Appendix: Line shapes of free-exciton LO replicas

Premises and conventions

An exciton of centre-of-mass wavevector K has kinetic energy E = ħ²K²/2M, where M = m_e + m_h. Its energy at K = 0 is E_x. The LO phonons have one energy E_LO for all wavevectors. An exciton that emits one photon and leaves m LO phonons behind produces the m-LO replica. With the photon wavevector set to zero, energy conservation gives

ħω = E_x − m E_LO + x, with x = E. (1)

The variable x is thus the distance from the threshold E_x − m E_LO. The exciton gas has density n and a Boltzmann distribution at temperature T, the bands are isotropic and parabolic, and there are no thermal LO phonons. The excitons are in the hydrogenic 1s state with radius a, and they recombine through the 1s state. The photon factors are constant across a replica and independent of T. They are absorbed, with the dipole matrix element, in a constant d².

The result to be derived is, to leading order at low temperature and for x > 0,

I_1(x) ∝ x^(3/2) exp(−x/kT), I_2(x) ∝ x^(1/2) exp(−x/kT). (2)

The peaks lie (3/2)kT and (1/2)kT above their thresholds, and the ratio of integrated intensities I_1/I_2 is proportional to T. The derivations require m_e ≠ m_h.

The one-phonon line rises more gradually from its threshold, peaks farther from it and is broader than the two-phonon line. The curves are the leading shapes (2) against x/kT, each measured from its own threshold and scaled to a maximum of 1, so that neither depends on temperature; the vertical lines mark the peaks.

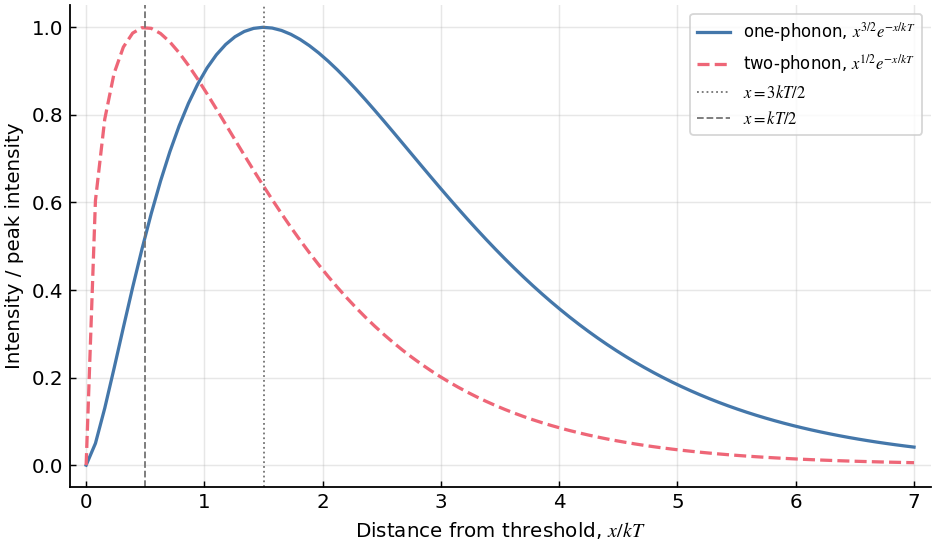

The electron and hole couple to the LO phonons by the Fröhlich interaction. In a crystal of volume V, with the phase of the phonon operators b_q chosen to make C real,

H_int = Σ_q [C/(q√V)] { b_q [exp(iq·r_h) − exp(iq·r_e)] + h.c. }, (3)

C² = (e² E_LO/2ε₀)(1/ε_∞ − 1/ε_s).

The minus sign expresses the opposite charges. Here ε_∞ and ε_s are the high-frequency and static dielectric constants.

First derivation: perturbation theory and counting of states

Step 1. The one-phonon vertex.

Let r = r_e − r_h, and let R be the centre of mass. Then r_e = R + (m_h/M)r and r_h = R − (m_e/M)r. The 1s density exp(−2r/a)/(πa³) has the Fourier transform

F(p) = [1 + (pa/2)²]^(−2). (4)

The matrix element for emission of a phonon q, with the exciton staying in 1s, is v(q)/√V, where

v(q) = (C/q) [F(m_e q/M) − F(m_h q/M)]. (5)

For small p, F(p) = 1 − p²a²/2 + O(p⁴). The two unit terms cancel because the exciton is neutral. The next terms give

v(q) = C a² q (m_h − m_e)/(2M) + O(q³), (6)

where (m_h² − m_e²)/M² = (m_h − m_e)/M has been used. The factor 1/q of the Fröhlich field has been turned into a factor q.

Step 2. One-phonon probability.

The exciton K first emits a phonon and then recombines. Photon emission at zero wavevector requires the intermediate exciton to have zero wavevector, so the phonon has q = K. The intermediate state has energy E_x + E_LO, which exceeds the initial energy by E_LO − E. The recombination amplitude of the K = 0 exciton is d√V, and its factor √V cancels that of the vertex. Hence

W_1(E) = d² v(K)²/(E_LO − E)². (7)

Insertion of (6) and K² = 2ME/ħ² gives, for E ≪ E_LO and Ka ≪ 1,

W_1(E) = w_1 E, w_1 = d² C² a⁴ (m_h − m_e)²/(2Mħ²E_LO²). (8)

Step 3. Two-phonon probability.

Two phonons q and K − q now share the wavevector. At K = 0 they are q and −q, and q remains free. Between the two emissions the exciton may be in any internal state ν, bound or unbound, with excitation energy Δ_ν ≥ 0. Define

ρ_ν(q) = ⟨ν| exp(i m_e q·r/M) − exp(−i m_h q·r/M) |1s⟩. (9)

The second emission returns the exciton to 1s and contributes the complex conjugate of ρ_ν(q). Each channel therefore enters with |ρ_ν(q)|². With E_q = ħ²q²/2M, the energy denominators are E_LO + E_q + Δ_ν after the first emission and 2E_LO after the second. The two orders of emission contribute equally, and their factor 2 cancels the 2 in 2E_LO. Apart from the factor d and powers of V, the amplitude is

A(q) = (C²/q²) Σ_ν |ρ_ν(q)|² / [E_LO (E_LO + E_q + Δ_ν)]. (10)

All terms are non-negative, so the channels cannot cancel. Summation over distinct phonon pairs gives

W_2(0) = (d²/2) ∫ d³q/(2π)³ A(q)². (11)

This number is positive. To show that it is finite, completeness of the states ν gives

Σ_ν |ρ_ν(q)|² = ⟨1s| 2 − 2cos(q·r) |1s⟩ = 2[1 − F(q)]. (12)

The right side is a²q² to leading order at small q and tends to 2 at large q. Thus A(q) is bounded at small q and falls at least as q^(−4) at large q, so the integral converges.

It remains to let K approach zero. By the Cauchy–Schwarz inequality the sum over ν at finite K is bounded by 2{[1 − F(q)][1 − F(|K − q|)]}^(1/2). Moreover, 1 − F(p) is smaller than both 1 and p²a²/2 for p > 0. For E ≤ E_LO/2 both denominators are at least E_LO/2. The squared amplitude therefore has an integrable bound, common to all K in a bounded region, that falls as q^(−4). By dominated convergence, W_2(E) → W_2(0) as E → 0. To leading order W_2 is a constant.

Step 4. Thermal sum.

The number of exciton states per volume and energy is proportional to E^(1/2). The normalised Boltzmann distribution then gives

I_m(x) = (2n/√π) (kT)^(−3/2) x^(1/2) exp(−x/kT) W_m(x). (13)

Insertion of W_1 = w_1 x and W_2 = W_2(0) yields the shapes (2). For x^s exp(−x/kT), the logarithmic derivative s/x − 1/kT vanishes at x = s kT. The peaks are therefore

x_1 = (3/2)kT, x_2 = (1/2)kT. (14)

Integration over x gives

I_1 = (3/2) n w_1 kT, I_2 = n W_2(0), I_1/I_2 = (3/2) kT w_1/W_2(0). (15)

At fixed exciton density the two-phonon intensity is independent of T, and the one-phonon intensity carries the linear temperature dependence.

Second derivation: displaced lattice and thermal density matrix

Step 1. The charge distribution of the exciton.

This derivation begins in real space. The 1s exciton centred at R carries a charge density that is neutral and even under inversion about R. Expand its Fourier transform in q. The zeroth-order term is the net charge and vanishes. The first-order term is the dipole moment and vanishes. The second-order term, divided by e, is

−(q²/6)[⟨r_h²⟩ − ⟨r_e²⟩], (16)

with distances measured from R. Since ⟨r²⟩ = 3a² in the 1s state, ⟨r_h²⟩ = 3a²m_e²/M² and ⟨r_e²⟩ = 3a²m_h²/M². The LO potential of a mode has amplitude proportional to 1/q, so the coupling v(q) begins with

v(q) = C a² q (m_h − m_e)/(2M). (17)

This agrees with (6).

Step 2. The lattice state around the exciton.

Hold the exciton at R in its 1s state. Its phonon Hamiltonian is

H_R = Σ_q { E_LO b_q†b_q + [v(q)/√V] [b_q exp(iq·R) + b_q† exp(−iq·R)] }. (18)

Completing the square shows that each oscillator is displaced by −f_q exp(−iq·R), with f_q = v(q)/(√V E_LO). The lattice ground state is the coherent state

|χ(R)⟩ = exp(−S/2) exp[−Σ_q f_q exp(−iq·R) b_q†] |0⟩, S = Σ_q f_q². (19)

Let |χ_m(R)⟩ be its part with m phonons. Expansion of the exponential gives the overlap of two such parts:

⟨χ_m(R)|χ_m(R′)⟩ = exp(−S) s(R − R′)^m/m!, s(r) = Σ_q f_q² exp(iq·r). (20)

Step 3. Recombination of a moving exciton.

The exciton K is represented by

|Ψ_K⟩ = V^(−1/2) ∫ d³R exp(iK·R) |R⟩ |χ(R)⟩, (21)

with energy E_x + ħ²K²/2M. Sudden recombination at zero photon wavevector removes |R⟩ with the same amplitude d at every R. The squared norm of the m-phonon state that remains is

W_m(K) = d² exp(−S) ∫ d³r exp(iK·r) s(r)^m/m!. (22)

For m = 1 the integral is v(K)²/E_LO², which begins with wK², where w = C²a⁴(m_h − m_e)²/(4M²E_LO²). At K = 0 it vanishes, so

∫ s d³r = 0, ∫ r² s d³r = −6w. (23)

The second relation follows by applying the Laplacian with respect to K to wK². For m = 2, Parseval's theorem gives

B = (1/2) ∫ s² d³r = (1/2) ∫ d³q/(2π)³ v(q)⁴/E_LO⁴ > 0. (24)

The absence of both net charge and dipole moment removes the space integral of s, but not that of s².

Step 4. Line shape from the thermal density matrix.

Let β = 1/kT, and define the Laplace transform L_m(τ) = ∫ I_m(x) exp(−τx) dx. Since x is the kinetic energy, the factor exp(−τx) changes β to b = β + τ in the Boltzmann exponential. The Fourier transform of exp(−bE) is

∫ d³K/(2π)³ exp(−bE + iK·r) = (M/2πħ²b)^(3/2) exp(−Mr²/2ħ²b). (25)

With the normalisation of the Boltzmann distribution, (22) then becomes

L_m(τ) = n d² exp(−S) (β/b)^(3/2) ∫ d³r [s(r)^m/m!] exp(−Mr²/2ħ²b). (26)

For the 1s form factors, v(q)² is a rational function of q², regular at all real q. Hence s(r) decays exponentially and its moments exist. At low temperature the Gaussian is wide compared with s(r), and it can be expanded in r². For m = 1 the zeroth term vanishes by (23), and the next one gives

L_1 = n d² exp(−S) (β/b)^(3/2) 3Mw/(ħ²b). (27)

For m = 2 the zeroth term survives:

L_2 = n d² exp(−S) (β/b)^(3/2) B. (28)

Thus L_1 ∝ b^(−5/2) and L_2 ∝ b^(−3/2). The relation

∫ x^(g−1) exp(−βx) exp(−τx) dx = Γ(g) b^(−g), integrated from 0 to ∞, (29)

and the uniqueness of the Laplace transform give the shapes (2), with g = 5/2 and g = 3/2. The maximum at (g − 1)kT again yields (14). The integrated intensities are the values at τ = 0, where b = β:

I_1/I_2 = 3MwkT/(ħ²B). (30)

The ratio is proportional to T. Since w_1 = 2Md²w/ħ² and, without the factor exp(−S), W_2(0) = d²B in this description, (30) has the form of (15).

Application to the A exciton of CdS from 4 to 100 K

The positions in (14) contain no material parameter. With x_1 and x_2 measured from their own thresholds, the leading laws give:

T = 4 K: x_1 = 0.517 meV, x_2 = 0.172 meV.
T = 20 K: x_1 = 2.59 meV, x_2 = 0.862 meV.
T = 100 K: x_1 = 12.9 meV, x_2 = 4.31 meV.

The separation of the two peaks is E_LO + kT. The full widths at half maximum of the shapes (2) are 2.96 kT for one phonon and 1.80 kT for two. Between the lowest and the highest of these temperatures the leading law raises I_1/I_2 by a factor 25.

The temperature range of the one-phonon law follows from the next term of (7). Expansion of the vertex and of the denominator gives W_1 = w_1E(1 + γE + …), with

γ = 2/E_LO − 3a²(m_e² + m_h²)/(2Mħ²). (31)

The denominator contributes the positive term and the extent of the exciton the negative one. The stationarity condition then gives x_1 = (3/2)kT(1 + γkT) to first order.

For an isotropic model of CdS, the assumed parameters are E_LO = 38 meV, m_e = 0.2 m₀ and m_h = 1.0 m₀, where m₀ is the free-electron mass. The radius is a = e²/(8πε₀ε_sE_b) = 3.05 nm. It uses the compiled binding energy E_b = 0.028 eV (Marina R. Filip 2021) and static dielectric constant ε_s = 8.42 (300 K; Rakita 2019). These values give γ = −0.106 meV⁻¹. The relative first-order shift γkT is −0.0367 at 4 K, −0.184 at 20 K and −0.918 at 100 K.

Without the expansion, the local maximum of x^(1/2) exp(−x/kT) W_1(x), with W_1 from (5) and (7), lies at 0.500 meV, 2.25 meV and 10.5 meV for the same three temperatures. In this model the leading law is a controlled approximation at 4 K. At 100 K the first-order term is comparable with the leading one, so the values x_1 and I_1/I_2 of the leading law are extrapolations there.

What each route assumes

Both routes assume a Boltzmann distribution, a parabolic isotropic band, dispersionless LO phonons, the Fröhlich coupling, recombination through 1s and unequal masses. Both take the limit of small K. They also share two premises whose effect can be calculated.

The first is the absence of thermal phonons. For the assumed E_LO, the Bose occupation at 100 K is 0.0123. The second is the zero photon wavevector. For a photon wavevector k, the one-phonon process has q = K − k. The average of |K − k|² over the directions of K is K² + k². With E_k = ħ²k²/2M, this replaces (8) by W_1 = w_1(E + E_k) at leading order, and therefore

I_1/I_2 ∝ (3/2)kT + E_k. (32)

The photon energy near E_x follows from the compiled gap 2.482 eV (Abedi 2022) less E_b. With an assumed refractive index √ε_∞ and ε_∞ = 5.3 (300 K; Rakita 2019), E_k = 0.0260 meV. This is 0.0503 of (3/2)kT at 4 K. Proportionality to T thus also requires kT ≫ E_k.

The first route assumes weak coupling: each replica is taken at the lowest order of perturbation theory that contains its phonons. It keeps the recoil energy E_q and all internal states ν between two emissions. The energy must stay below E_LO, where the denominator of (7) vanishes.

The second route does not expand in the number of phonons in the lattice state. Instead it assumes that the exciton remains in 1s while the lattice is displaced, that its recoil energy is small compared with E_LO, and that recombination is sudden. At q = 1/a the ratio E_q/E_LO is 0.0896 for the CdS model. If the first route is restricted to ν = 1s and E_q is dropped, (10) becomes v(q)²/E_LO², and W_2(0) = d²B follows. The two routes then differ by the common factor exp(−S), which cancels in I_1/I_2.

The second route also gives the higher replicas under its premises. For m ≥ 3, the integral of s^m is an m-fold convolution of the non-negative function v(q)²/E_LO² at zero total wavevector. It is positive, so these replicas have the same leading shape as the two-phonon replica, with a peak at (1/2)kT.